# Stress-optic law from the photoelastic tensor

A static stress can make a transparent, optically isotropic solid birefringent. This page derives the birefringence to first order in the stress. For an isotropic solid of refractive index $n$, Young's modulus $E$ and Poisson's ratio $\nu$, the result is

$$n_1-n_2=C(\sigma_1-\sigma_2),\qquad C=-\frac{n^3(p_{11}-p_{12})(1+\nu)}{2E}.$$

Here $\sigma_1$ and $\sigma_2$ are the principal stresses perpendicular to a light wave that travels along the third principal axis. The indices $n_1$ and $n_2$ belong to light polarised along those two stresses. The same method gives the birefringence of a cubic crystal under uniaxial stress along [100] or [111]. The last section applies the law to a bent fibre.

## Premises and conventions

1. The solid is non-magnetic and lossless at the optical frequency, it has no optical activity, and there is no static magnetic field in it. Its relative permittivity $\varepsilon$ is then a real symmetric tensor.
2. Without stress, $\varepsilon=n^2\mathbf 1$.
3. Stress and strain are small and related by Hooke's law. All results are first order in them.
4. There is no static electric field in the solid, so no electro-optic term arises.
5. Tensile stress and extension are positive. The $e_{ij}$ are tensor strains, so $e_{12}$ is half the engineering shear strain.
6. "Polarisation" means the direction of the displacement field $\mathbf D$.

The relative impermeability is the inverse tensor $\eta=\varepsilon^{-1}$. It equals $n^{-2}\mathbf 1$ without stress and $n^{-2}\mathbf 1+\Delta\eta$ with stress. The photoelastic coefficients $p$ relate $\Delta\eta$ linearly to strain. The piezo-optic coefficients $\pi$ relate it linearly to stress.

A small rigid rotation leaves $n^{-2}\mathbf 1$ unchanged. The antisymmetric part of the displacement gradient therefore contributes nothing at first order, and the symmetric strain is sufficient.

## Step 1: from impermeability to refractive index

Let a plane wave have unit wave normal $\mathbf s$ and index $N$, so that its wave vector is $\mathbf k=(\omega N/c)\mathbf s$. Maxwell's equations give

$$\mathbf k\times\mathbf E=\omega\mu_0\mathbf H,\qquad \mathbf k\times\mathbf H=-\omega\mathbf D.$$

Eliminating $\mathbf H$ and using $\varepsilon_0\mu_0=1/c^2$,

$$\mathbf D=-\varepsilon_0N^2\,\mathbf s\times(\mathbf s\times\mathbf E)=\varepsilon_0N^2\,\mathbf E_\perp ,$$

where $\mathbf E_\perp$ is the part of $\mathbf E$ perpendicular to $\mathbf s$. Hence $\mathbf D$ is itself perpendicular to $\mathbf s$. Inserting $\mathbf E=\eta\mathbf D/\varepsilon_0$ turns this into an eigenvalue problem in the transverse plane:

$$\eta_\perp\mathbf D=\frac{1}{N^2}\,\mathbf D .$$

Here $\eta_\perp$ is the two-by-two block of $\eta$ in that plane. Since $\eta_\perp=n^{-2}\mathbf 1+\Delta\eta_\perp$ and every vector is an eigenvector of the identity, the allowed polarisations are the eigenvectors of $\Delta\eta_\perp$. If its eigenvalues are $h_1$ and $h_2$, then

$$n_a=\left(n^{-2}+h_a\right)^{-1/2},\qquad a=1,2 .$$

The derivative of the right-hand side with respect to $h_a$ at $h_a=0$ is $-\tfrac12(n^{-2})^{-3/2}=-n^3/2$. To first order,

$$n_a=n-\frac{n^3}{2}h_a,\qquad n_1-n_2=-\frac{n^3}{2}(h_1-h_2).\tag{1}$$

The minus sign expresses that a larger impermeability means a smaller index.

## Step 2: impermeability and strain in an isotropic solid

Choose the principal axes of the strain, with principal strains $e_1,e_2,e_3$. A half-turn about axis 3 leaves this strain unchanged. In an isotropic solid it must therefore leave $\Delta\eta$ unchanged. The same half-turn reverses the signs of $\Delta\eta_{13}$ and $\Delta\eta_{23}$, so both vanish. A half-turn about axis 1 removes $\Delta\eta_{12}$ in the same way. Thus $\Delta\eta$ is diagonal in the principal axes of the strain.

By isotropy, one coefficient $p_{11}$ describes the effect of a strain on the component along its own axis, and one coefficient $p_{12}$ describes its effect on each perpendicular component:

$$\Delta\eta_1=p_{11}e_1+p_{12}(e_2+e_3),$$

with cyclic permutations for the other two. Adding and subtracting $p_{12}e_1$ gives

$$\Delta\eta_1=p_{12}(e_1+e_2+e_3)+(p_{11}-p_{12})e_1 .$$

The first term is the same for all three axes. The three equations together are one tensor equation, which holds in any Cartesian frame:

$$\Delta\eta=p_{12}\,(\operatorname{tr}e)\,\mathbf 1+(p_{11}-p_{12})\,e .\tag{2}$$

## Step 3: from strain to stress

Hooke's law for an isotropic solid is

$$e=\frac{1+\nu}{E}\,\sigma-\frac{\nu}{E}\,(\operatorname{tr}\sigma)\,\mathbf 1 .$$

Its trace is $\operatorname{tr}e=(1-2\nu)\operatorname{tr}\sigma/E$, because $\operatorname{tr}\mathbf 1=3$. Substitution in (2) gives

$$\Delta\eta=A\,(\operatorname{tr}\sigma)\,\mathbf 1+B\,\sigma,\tag{3}$$

with

$$B=\frac{(p_{11}-p_{12})(1+\nu)}{E}$$

and

$$A=\frac{p_{12}(1-2\nu)-\nu(p_{11}-p_{12})}{E}=\frac{(1-\nu)p_{12}-\nu p_{11}}{E}.$$

The term with $A$ shifts all indices equally. The term with $B$ carries the birefringence.

## Step 4: the stress-optic law

Let the light travel along principal axis 3 of the stress. The transverse block of (3) is diagonal in axes 1 and 2, and its eigenvalues are

$$h_1=A\operatorname{tr}\sigma+B\sigma_1,\qquad h_2=A\operatorname{tr}\sigma+B\sigma_2 .$$

The common term cancels in the difference, so $h_1-h_2=B(\sigma_1-\sigma_2)$. Equation (1) then gives

$$\boxed{\,n_1-n_2=C(\sigma_1-\sigma_2),\qquad C=-\frac{n^3}{2}B=-\frac{n^3(p_{11}-p_{12})(1+\nu)}{2E}\,}\tag{4}$$

The stress $\sigma_3$ along the light path has dropped out. It changes $n_1$ and $n_2$ by the same amount.

The constant $C$ has the dimension of an inverse pressure. If $p_{11}<p_{12}$, then $C>0$, and the index is larger for polarisation along the larger (more tensile) principal stress.

**Other directions of the light.** For any wave normal, the transverse block of (3) is a multiple of the identity plus $B\sigma_\perp$, where $\sigma_\perp$ is the transverse block of the stress. Equation (4) therefore still holds if $\sigma_1$ and $\sigma_2$ are read as the eigenvalues of $\sigma_\perp$. With transverse axes $x$ and $y$, their difference is

$$\sigma_1-\sigma_2=\sqrt{(\sigma_{xx}-\sigma_{yy})^2+4\sigma_{xy}^2},\qquad \sigma_1\ge\sigma_2 .$$

## Step 5: cubic crystals under uniaxial stress

Take a crystal of class $432$, $\bar43m$ or $m\bar3m$, with Cartesian axes along the cube edges. Inversion does not change a second-rank tensor, so a rotation combined with inversion constrains $\Delta\eta$ and $\sigma$ like the rotation alone. For the present purpose all three classes thus have half-turns and quarter-turns about the cube axes, and third-turns about the body diagonals. These restrict the linear relation between $\Delta\eta$ and $\sigma$ as follows.

- The half-turns leave the diagonal components unchanged. Each off-diagonal component changes sign under two of the three half-turns, and the pair is different for each component. Diagonal components therefore do not couple to off-diagonal ones, and different off-diagonal components do not couple to each other.
- The third-turns permute the axes cyclically, so coefficients related by such a permutation are equal.
- A quarter-turn about axis 3 exchanges $\sigma_{11}$ and $\sigma_{22}$ and leaves $\Delta\eta_{33}$ unchanged. These two stresses therefore enter $\Delta\eta_{33}$ with equal coefficients.

Three constants remain:

$$\Delta\eta_{11}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad \Delta\eta_{23}=\pi_{44}\sigma_{23},$$

with cyclic permutations. No factor of 2 appears in the shear relation, which fixes the convention for $\pi_{44}$. In one formula,

$$\Delta\eta=\pi_{12}(\operatorname{tr}\sigma)\mathbf 1+\pi_{44}\,\sigma+(\pi_{11}-\pi_{12}-\pi_{44})\operatorname{diag}(\sigma_{11},\sigma_{22},\sigma_{33}).\tag{5}$$

The off-diagonal part of (5) is $\pi_{44}\sigma_{ij}$. In the diagonal part, $\pi_{44}$ cancels and the two relations above are recovered.

A uniaxial stress $\sigma$ along the unit vector $\mathbf d$ has components $\sigma_{ij}=\sigma d_id_j$ and trace $\sigma$. Let $n_\parallel$ and $n_\perp$ be the indices for polarisation parallel and perpendicular to $\mathbf d$, for light that travels perpendicular to $\mathbf d$.

**Stress along [100].** Here $\mathbf d=(1,0,0)$ and $\sigma_{11}=\sigma$ is the single non-zero component. The parallel and perpendicular eigenvalues of $\Delta\eta$ are $\pi_{11}\sigma$ and $\pi_{12}\sigma$. By (1),

$$\boxed{\,n_\parallel-n_\perp=-\frac{n^3}{2}(\pi_{11}-\pi_{12})\,\sigma\,}\tag{6}$$

**Stress along [111].** Here $\mathbf d=(1,1,1)/\sqrt3$, and every component $\sigma_{ij}$ equals $\sigma/3$. The diagonal matrix in (5) is then $(\sigma/3)\mathbf 1$, which shifts all eigenvalues equally. The remaining anisotropic term is $\pi_{44}\sigma\,d_id_j$. Its eigenvalue is $\pi_{44}\sigma$ along $\mathbf d$ and zero perpendicular to $\mathbf d$. Written out, the eigenvalues of $\Delta\eta$ are

$$h_\parallel=\frac{\sigma}{3}(\pi_{11}+2\pi_{12}+2\pi_{44}),\qquad h_\perp=\frac{\sigma}{3}(\pi_{11}+2\pi_{12}-\pi_{44}),$$

and their difference is $\pi_{44}\sigma$. By (1),

$$\boxed{\,n_\parallel-n_\perp=-\frac{n^3}{2}\pi_{44}\,\sigma\,}\tag{7}$$

**Link to the isotropic solid.** Comparing (5) with (3) gives $\pi_{12}=A$ and $\pi_{44}=\pi_{11}-\pi_{12}=B$ for an isotropic solid. The last term of (5) then vanishes, and (6) and (7) both reduce to $n_\parallel-n_\perp=C\sigma$, in agreement with (4).

## Illustration: a bent single-mode silica fibre seen from the side

**Stress in the bend.** A fibre of outer radius $r$ is stress-free when straight. End couples bend it into an arc whose centre line has radius $R$, with $r\ll R$. Core and cladding have equal elastic constants. Let $z$ run along the fibre, $x$ point away from the centre of curvature, and $y$ be normal to the plane of the bend. The origin lies on the centre line. On a short segment around $z=0$, consider the displacement

$$u_x=-\frac{z^2+\nu(x^2-y^2)}{2R},\qquad u_y=-\frac{\nu xy}{R},\qquad u_z=\frac{xz}{R}.$$

The first component bends the centre line to the curvature $1/R$. Differentiation gives the strains

$$e_{zz}=\frac{x}{R},\qquad e_{xx}=e_{yy}=-\frac{\nu x}{R},$$

and all shear strains vanish. By Hooke's law, this is the strain of the uniaxial stress

$$\sigma_{zz}=\frac{Ex}{R},$$

with all other components zero. The stress does not depend on $z$, so it is in equilibrium, and it leaves the side surface free of force. Its integral over the circular cross-section vanishes, so there is no net axial force. It is therefore the linear elastic solution for pure bending.

**Choice of the light path.** For light along $z$, the transverse stresses are $\sigma_{xx}=\sigma_{yy}=0$. Equation (4) then gives no stress birefringence to first order in $1/R$. Light that crosses the fibre along $y$ has $z$ and $x$ as its polarisation axes, and

$$n_z-n_x=C\sigma_{zz}=\frac{CEx}{R}=-\frac{n^3}{2}(p_{11}-p_{12})(1+\nu)\frac{x}{R}.$$

Young's modulus has cancelled, because the bend prescribes the strain.

**Retardation.** The fibre lies in a liquid with the refractive index $n$ of the unstressed cladding. Light is treated as rays that see a locally uniform medium. Without stress, a ray at height $x$ outside the core is then straight and crosses a chord of length $2\sqrt{r^2-x^2}$. By Fermat's principle, the optical path between fixed end points is stationary at this straight ray, so a deflection of first order in $1/R$ changes it at second order. The first-order change of the optical path is therefore the integral of the index change along the chord. The birefringence and its axes are constant along this chord. To first order, the difference in optical path between the two polarisations is

$$\Gamma(x)=\int_{-\sqrt{r^2-x^2}}^{\sqrt{r^2-x^2}}(n_z-n_x)\,dy=\frac{2CE}{R}\,x\sqrt{r^2-x^2}.$$

For $0<x<r$, the square of $x\sqrt{r^2-x^2}$ is $x^2(r^2-x^2)$. Its derivative, $2x(r^2-2x^2)$, changes from positive to negative at $x_m=r/\sqrt2$. At this maximum $x_m\sqrt{r^2-x_m^2}=r^2/2$, so

$$\Gamma_m=\frac{CEr^2}{R}=-\frac{n^3}{2}(p_{11}-p_{12})(1+\nu)\frac{r^2}{R}.\tag{8}$$

**Numbers.** The given conditions are an outer radius $r$ of 62.5 µm, a bend radius $R$ of 30 mm and a vacuum wavelength $\lambda$ of 1550 nm. The fibre is a model system, and its material constants and core data are assumed:

| Assumed parameter | Value |
|---|---|
| cladding index $n$ | 1.45 |
| $p_{11}$ | 0.12 |
| $p_{12}$ | 0.27 |
| Poisson's ratio $\nu$ | 0.17 |
| Young's modulus $E$ | 70 GPa |
| core radius $a$ | 4 µm |
| numerical aperture $\mathcal A$ | 0.12 |

1. *Single-mode condition.* In the weakly guiding approximation, a straight step-index fibre carries a single LP mode if $V=2\pi a\mathcal A/\lambda$ lies below the first positive zero of the Bessel function $J_0$, which is 2.405. The model fibre has $V=$ 1.95, so it is single-mode at this wavelength.
2. *Stress-optic constant.* Equation (4) gives $C=$ 3.82 × 10⁻¹² Pa⁻¹.
3. *Position and stress.* The maximum lies at $x_m=$ 44.2 µm. This exceeds the core radius, so the ray passes through cladding alone. The tensile stress there is 103 MPa.
4. *Birefringence.* At $x_m$, $n_z-n_x=$ 3.94 × 10⁻⁴.
5. *Retardation.* Equation (8) gives $\Gamma_m=$ 34.8 nm, which is a phase difference $2\pi\Gamma_m/\lambda$ of 0.141 rad.

Using $n_a=(n^{-2}+h_a)^{-1/2}$ from Step 1 without expanding it, for the same strains and chord, changes $\Gamma_m$ by a relative amount of 5.4 × 10⁻⁴. For this model fibre, the side view thus shows a path difference of 34.8 nm, with the larger index for polarisation along the fibre on the stretched side of the bend.

The path difference $\Gamma$ is plotted against the relative height $x/r$ of the ray, from the edge of the core to the surface of the fibre, for three bend radii $R$. The outer radius is fixed at 62.5 µm, and the material constants are those of the table. A tighter bend raises the whole curve, but the maximum stays at $x_m=r/\sqrt2$.

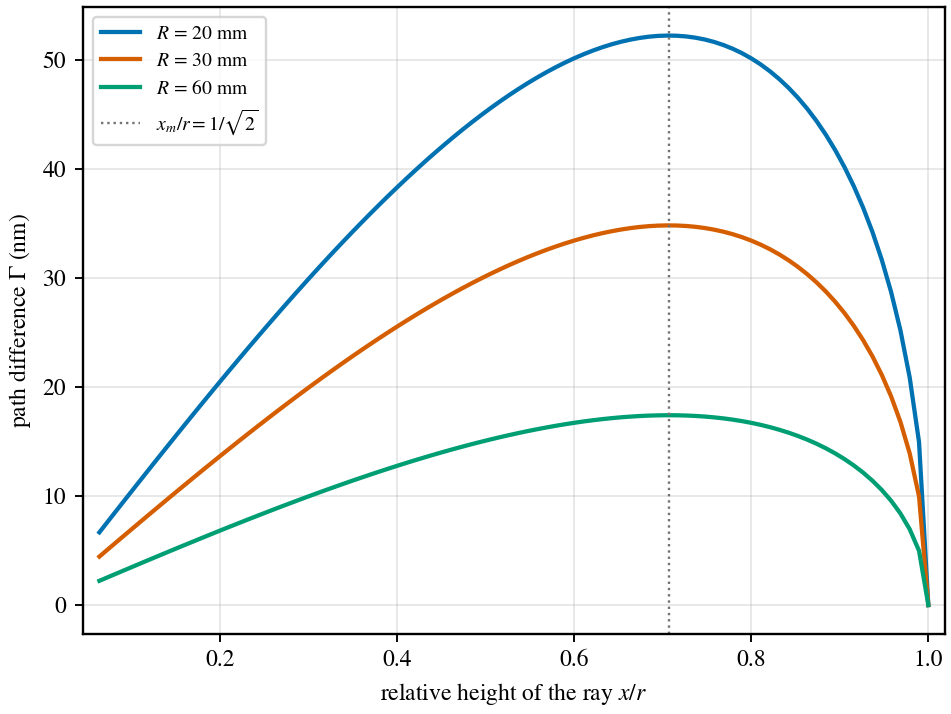

